# One-quarter rule for a crack turned along a crack-stop wall

## 1. Statement and conventions

**Geometry.** A crack in a dielectric runs along $x<0$, $y=0$. Its tip rests at the origin, on the face of a crack-stop wall that fills $x>0$. The interface is the plane $x=0$. Two continuations compete:

- penetration: straight on into the wall, $t=0$;
- turning: a short kink along the interface, $t=\pi/2$.

**Model.** The wall has the elastic constants of the dielectric, so the body is elastically homogeneous. The interface differs from the bulk in toughness.

**Symbols.**

- $(r,\theta)$: polar coordinates at the parent tip, $\theta=0$ straight ahead, crack faces at $\theta=\pm\pi$.
- $K$: mode I stress intensity factor of the parent crack, $\sigma_{yy}=K/\sqrt{2\pi r}$ at $\theta=0$.
- $\varepsilon$: length of the kink; $t$: its angle, $0\le t<\pi$.
- $k_1,k_2$: stress intensity factors at the kink tip.
- $E'=E/(1-\nu^2)$: plane-strain modulus.
- $G_s$, $G_k$: energy release rates per unit area for straight advance and for the kink.
- $\Gamma_p$: toughness of the wall material for penetration. $\Gamma_i$: toughness of the interface at the mode mixity of the kink.

**Result.** With the straight-crack response defined in section 2,

$$\frac{G_k}{G_s}=\cos^4\frac t2,\qquad \frac{G_k}{G_s}\Big|_{t=\pi/2}=\frac14 .$$

The crack turns along the perpendicular wall if $\Gamma_i<\Gamma_p/4$.

## 2. The problem both routes solve

Before kinking, the line $\theta=t$ carries the tractions $\sigma_{\theta\theta}(r,t)$ and $\sigma_{r\theta}(r,t)$ of the parent field. After kinking, the segment $0<r<\varepsilon$ of this line is free of traction. By superposition,

$$\text{kinked field}=\text{parent field}+\text{correction field}.$$

The correction field has no remote load. Its parent faces are free, and its kink faces carry the parent tractions reversed, which push the faces apart.

**Leading approximation.** In the correction problem, the bent crack (parent plus kink) is replaced by a straight semi-infinite crack along the kink line, with its tip at $r=\varepsilon$. The tractions on $0<r<\varepsilon$ remain those of the parent field at angle $t$. For $t=0$ the two cracks coincide, so $G_s$ involves no replacement. For $t\neq0$ the replacement is the approximation in the result.

## 3. Route A: stress function, point forces, Irwin relation

### A1. Tractions on the kink line

Take the Airy function

$$\chi=\frac{4K}{3\sqrt{2\pi}}\,r^{3/2}\cos^3\frac\theta2
=\frac{K}{\sqrt{2\pi}}\,r^{3/2}\left(\cos\frac\theta2+\frac13\cos\frac{3\theta}2\right).$$

Its Laplacian is

$$\nabla^2\chi=\frac{2K}{\sqrt{2\pi r}}\cos\frac\theta2 ,$$

which is harmonic. Hence $\nabla^4\chi=0$. The stresses follow:

$$\sigma_{\theta\theta}=\frac{\partial^2\chi}{\partial r^2}=\frac{K}{\sqrt{2\pi r}}\cos^3\frac\theta2,$$

$$\sigma_{r\theta}=-\frac{\partial}{\partial r}\left(\frac1r\frac{\partial\chi}{\partial\theta}\right)=\frac{K}{\sqrt{2\pi r}}\sin\frac\theta2\cos^2\frac\theta2 .$$

Both vanish at $\theta=\pm\pi$, so the faces are free. At $\theta=0$ the first has the required normalisation.

### A2. Point forces on a straight crack

Let $z'$ be the complex coordinate measured from the tip of a straight semi-infinite crack, with the crack along $z'<0$. A pair of opening forces $\pm P$ per unit thickness acts on the faces at distance $b$ behind the tip. The Westergaard function is

$$Z=\frac{P}{\pi(z'+b)}\sqrt{\frac b{z'}},\qquad \sigma_{yy}=\mathrm{Re}\,Z+y\,\mathrm{Im}\,Z',\quad \sigma_{xy}=-y\,\mathrm{Re}\,Z' .$$

Here $Z'$ is the derivative of $Z$.

- On the faces away from $z'=-b$, the root is imaginary and $y=0$. Both tractions vanish.
- Near $z'=-b$ on the upper face, $Z\to-iP/(\pi\zeta)$ with $\zeta=z'+b=x+iy$. This gives
$$\sigma_{yy}=-\frac{2P}{\pi}\frac{y^3}{(x^2+y^2)^2},\qquad \int_{-\infty}^{\infty}\sigma_{yy}\,dx=-P .$$
 The pole therefore carries the upward force $P$.

At the tip,

$$k_1=\lim_{z'\to0}\sqrt{2\pi z'}\,Z=P\sqrt{\frac{2}{\pi b}} .$$

For a pair of shear forces $\pm Q$, use the same $Z$ with $P\to Q$ and $\sigma_{xy}=\mathrm{Re}\,Z-y\,\mathrm{Im}\,Z'$, $\sigma_{yy}=-y\,\mathrm{Re}\,Z'$. Then $k_2=Q\sqrt{2/(\pi b)}$.

### A3. Intensity factors of the kink

The parent field is regular at $r=\varepsilon$, so the correction field supplies $k_1$ and $k_2$. Set $b=\varepsilon-r$ and sum the forces $\sigma_{\theta\theta}\,dr$:

$$k_1=\int_0^\varepsilon\frac{K\cos^3(t/2)}{\sqrt{2\pi r}}\sqrt{\frac{2}{\pi(\varepsilon-r)}}\,dr
=\frac{K\cos^3(t/2)}{\pi}\int_0^\varepsilon\frac{dr}{\sqrt{r(\varepsilon-r)}} .$$

The last integral equals $\pi$. The shear part has the same integral. Therefore

$$k_1=K\cos^3\frac t2,\qquad k_2=K\sin\frac t2\cos^2\frac t2 .$$

### A4. Energy release rate

Irwin's relation in plane strain is $G=(k_1^2+k_2^2)/E'$. Thus

$$G_k=\frac{K^2}{E'}\cos^4\frac t2\left(\cos^2\frac t2+\sin^2\frac t2\right)=\frac{K^2}{E'}\cos^4\frac t2 .$$

With $G_s=K^2/E'$, the ratio is $\cos^4(t/2)$.

## 4. Route B: transmitted force, crack opening, released work

This route computes an energy. It uses neither $k_1,k_2$ nor Irwin's relation.

### B1. Force across a ray

In the Kolosov–Muskhelishvili description, the force transmitted across an arc follows from

$$f=\varphi(z)+z\,\overline{\varphi'(z)}+\overline{\psi(z)},\qquad
\sigma_{\theta\theta}-i\sigma_{r\theta}=e^{-i\theta}\frac{\partial f}{\partial r}.$$

For the square-root field of mode I put $\varphi=a\sqrt z$, $\psi=d\sqrt z$ with real $a,d$:

$$f=\sqrt r\left(a\,e^{i\theta/2}+\frac a2e^{3i\theta/2}+d\,e^{-i\theta/2}\right).$$

A free face transmits no force, so $f=0$ at $\theta=\pi$. This requires $a-a/2-d=0$, or $d=a/2$. Then

$$f=a\sqrt r\,e^{i\theta/2}(1+\cos\theta)=2a\sqrt r\,e^{i\theta/2}\cos^2\frac\theta2 .$$

At $\theta=0$, $\partial f/\partial r=a/\sqrt r$, which fixes $a=K/\sqrt{2\pi}$. On the kink line the complex traction is

$$p(r)=\sigma_{\theta\theta}-i\sigma_{r\theta}=\frac{A}{\sqrt r},\qquad A=\frac{K}{\sqrt{2\pi}}\cos^2\frac t2\;e^{-it/2}.$$

Its magnitude carries the factor $\cos^2(t/2)$. Its direction is the same at every $r$.

### B2. Equation for the opening

Let $\delta=\delta_n-i\delta_s$, where $\delta_n$ and $\delta_s$ are the jumps of $u_\theta$ and $u_r$ across the straight replacement crack. A change $\delta'(s)\,ds$ of the jump acts as an edge dislocation. In an isotropic homogeneous body it produces on the crack line the traction

$$\frac{E'}{4\pi}\frac{\delta'(s)\,ds}{s-r},$$

with the same factor for opening and sliding, and with no coupling between them. The correction field must cancel $p$ on the kink and leave the rest of the crack free:

$$\frac{E'}{4\pi}\,\mathrm{PV}\!\!\int_{-\infty}^{\varepsilon}\frac{\delta'(s)}{s-r}\,ds=
\begin{cases}-A/\sqrt r,&0<r<\varepsilon\\[2pt]0,&r<0.\end{cases}$$

PV denotes the principal value. Negative $r$ labels the part of the replacement crack behind the origin.

### B3. Solution

The solution is

$$\delta(s)=\frac{8A}{E'}\left[\sqrt{\varepsilon-s}-H(-s)\sqrt{-s}\right],$$

with $H$ the unit step. To verify, differentiate:

$$\delta'(s)=\frac{4A}{E'}\left[-\frac1{\sqrt{\varepsilon-s}}+\frac{H(-s)}{\sqrt{-s}}\right].$$

*First term.* With $s=\varepsilon-w^2$ and $c=\varepsilon-r>0$ it needs

$$\mathrm{PV}\!\!\int_0^\infty\frac{2\,dw}{w^2-c}=0 .$$

The antiderivative $c^{-1/2}\ln|(w-\sqrt c)/(w+\sqrt c)|$ vanishes at both ends, and its values at $\sqrt c\pm\eta$ cancel as $\eta\to0$.

*Second term.* With $s=-w^2$,

$$\int_{-\infty}^0\frac{ds}{\sqrt{-s}\,(s-r)}=-\int_0^\infty\frac{2\,dw}{w^2+r}=-\frac{\pi}{\sqrt r}\quad(r>0).$$

For $r<0$ it is a principal value of the first kind and vanishes.

The left side of the equation is therefore $(A/\pi)(-\pi/\sqrt r)=-A/\sqrt r$ on the kink and zero behind it. A multiple of $\sqrt{\varepsilon-s}$ could be added without changing the tractions on the crack. It grows at large $|s|$ and represents a remote load, so it is absent here. The stated $\delta$ decays as $|s|^{-1/2}$.

### B4. Released energy

Hold the kink closed by the tractions $p$, then reduce them slowly and proportionally to zero. The jump grows linearly to $\delta$. The energy released per unit thickness is

$$U=\frac12\,\mathrm{Re}\int_0^\varepsilon p\,\overline{\delta}\,dr
=\frac{4|A|^2}{E'}\int_0^\varepsilon\sqrt{\frac{\varepsilon-r}{r}}\,dr
=\frac{4|A|^2}{E'}\cdot\frac{\pi\varepsilon}{2}.$$

Insert $|A|^2=K^2\cos^4(t/2)/(2\pi)$:

$$U=\frac{K^2}{E'}\,\varepsilon\cos^4\frac t2,\qquad G_k=\frac{dU}{d\varepsilon}=\frac{K^2}{E'}\cos^4\frac t2 .$$

At $t=0$ the same formula gives $G_s=K^2/E'$. The ratio is again $\cos^4(t/2)$.

## 5. From the ratio to the rule

Raise the load slowly from zero with the tip resting on the wall.

- Penetration starts when $G_s=\Gamma_p$.
- Turning starts when $G_k=\Gamma_i$, that is, when $G_s=\Gamma_i/\cos^4(t/2)$.

The condition met at the lower load decides. The crack turns if

$$\frac{\Gamma_i}{\Gamma_p}<\cos^4\frac t2,\qquad\text{at a perpendicular wall}\quad \frac{\Gamma_i}{\Gamma_p}<\frac14 .$$

**Mode mixity.** From A3, $\tan\Psi=k_2/k_1=\tan(t/2)$, so $\Psi=t/2$. At the perpendicular wall $\Psi=\pi/4$ and $k_1=k_2$. The toughness $\Gamma_i$ in the rule is the value at this phase angle.

| $t$ | $k_1/K$ | $k_2/K$ | $G_k/G_s$ |
|---|---|---|---|
| $0$ | 1 | 0 | 1 |
| $\pi/6$ | 0.901 | 0.241 | 0.871 |
| $\pi/3$ | 0.650 | 0.375 | 0.562 |
| $\pi/2$ | 0.354 | 0.354 | 0.250 |

## 6. Worked model

Take a model dielectric with assumed $E'=$ 75 GPa, and a wall of equal elastic constants with assumed $\Gamma_p=$ 8 J/m². The turning threshold is $\Gamma_p/4=$ 2 J/m². Compare two interfaces, with assumed toughnesses at $\Psi=\pi/4$.

| Interface | $\Gamma_i$ (J/m²) | $G_s$ needed to turn (J/m²) | Outcome |
|---|---|---|---|
| a | 1.5 | 6 | turns |
| b | 3 | 12 | penetrates |

For interface a, turning starts at $K=\sqrt{4E'\Gamma_i}=$ 0.671 MPa·m$^{1/2}$. Penetration would need $K=\sqrt{E'\Gamma_p}=$ 0.775 MPa·m$^{1/2}$.

Interfaces a and b are compared with the turning threshold $\Gamma_i/\Gamma_p=\cos^4(t/2)$, plotted against the kink angle for equal elastic constants, with $\Gamma_p=$ 8 J/m² for both interfaces. At the perpendicular wall, interface a, with $\Gamma_i/\Gamma_p=$ 0.188, lies below the curve and turns the crack. Interface b, with 0.375, lies above it, and the crack penetrates the wall.

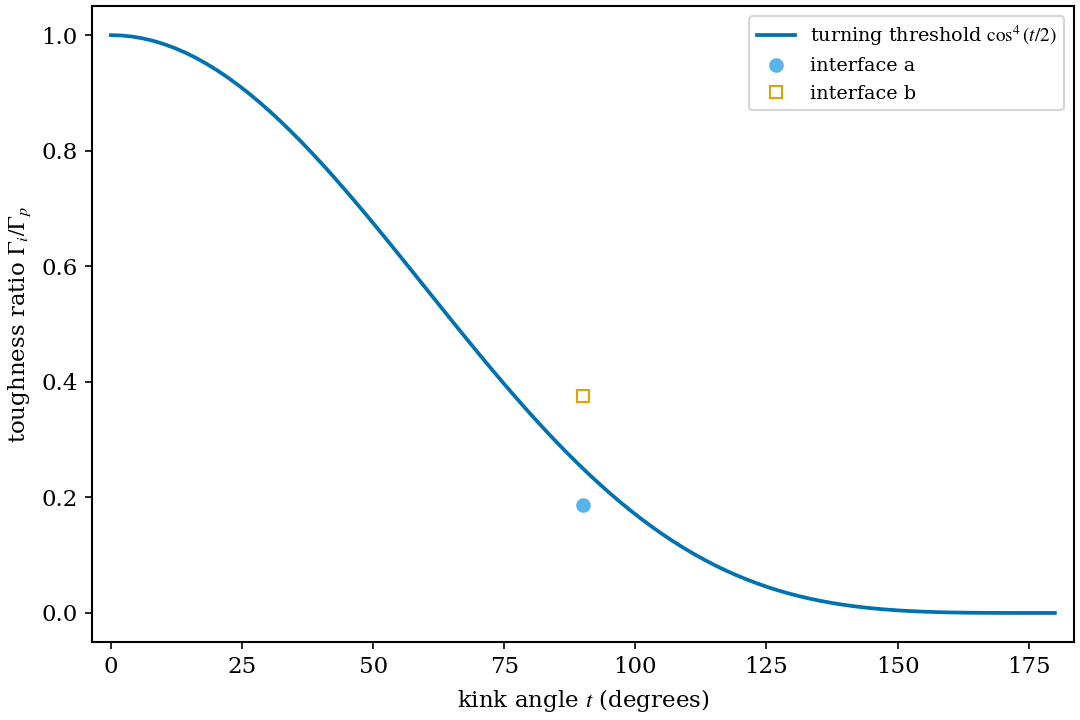

**Elastic premise for a tungsten wall.** For a cubic crystal with cube axes along $x,y,z$, set $\epsilon_{zz}=0$ and $\sigma_{yy}=0$. Then $\epsilon_{yy}=-(C_{12}/C_{11})\epsilon_{xx}$ and

$$E'_W=\frac{\sigma_{xx}}{\epsilon_{xx}}=C_{11}-\frac{C_{12}^2}{C_{11}} .$$

The compiled values $C_{11}=$ 522.39 GPa and $C_{12}=$ 204.37 GPa (Blaschke) give $E'_W=$ 442 GPa. This is 5.90 times the assumed modulus of the model dielectric. The premise of equal elastic constants is not met by this pair, so the threshold $1/4$ belongs to the elastically matched wall and not to the tungsten wall.

## 7. Exercises

**1.** At which kink angle is $G_k=G_s/2$?

*Solution.* $\cos^4(t/2)=1/2$ gives $t=2\arccos(2^{-1/4})$, or 65.5 degrees.

**2.** Let the interface fail when the opening part of the release rate, $k_1^2/E'$, reaches a constant $\Gamma_0$ (an assumed law). Find the turning condition at the perpendicular wall.

*Solution.* The opening part is $G_s\cos^6(t/2)$. Turning precedes penetration if $\Gamma_0/\Gamma_p<\cos^6(\pi/4)=1/8$. In terms of total toughness, $\Gamma_i=\Gamma_0/\cos^2\Psi=2\Gamma_0$ at $\Psi=\pi/4$, which returns $\Gamma_i/\Gamma_p<1/4$.

## 8. What each route assumes

**Shared premises.**

- Linear, isotropic, homogeneous elasticity in plane strain; wall and dielectric have equal elastic constants.
- A pure mode I parent crack with traction-free faces.
- $\varepsilon$ tends to zero against every other length, so the square-root field supplies the tractions on the kink.
- The straight-crack response of section 2.

**Route A adds** the Westergaard point-force solutions and Irwin's relation between $G$ and the two intensity factors. It yields the mode mixity as well as the energy.

**Route B adds** the Kolosov–Muskhelishvili force function, the edge-dislocation traction and the work of a slow, proportional release. It yields the energy from the whole opened segment and derives $G_s=K^2/E'$ on the way.

The routes are independent in the calculation of the tractions and of the energy. They share the straight-crack response, so their agreement tests the algebra and not that replacement.

**The turning rule adds** an energy criterion for each path, a single kink, a tip at rest on the wall under slowly rising load, and an interface toughness taken at $\Psi=\pi/4$.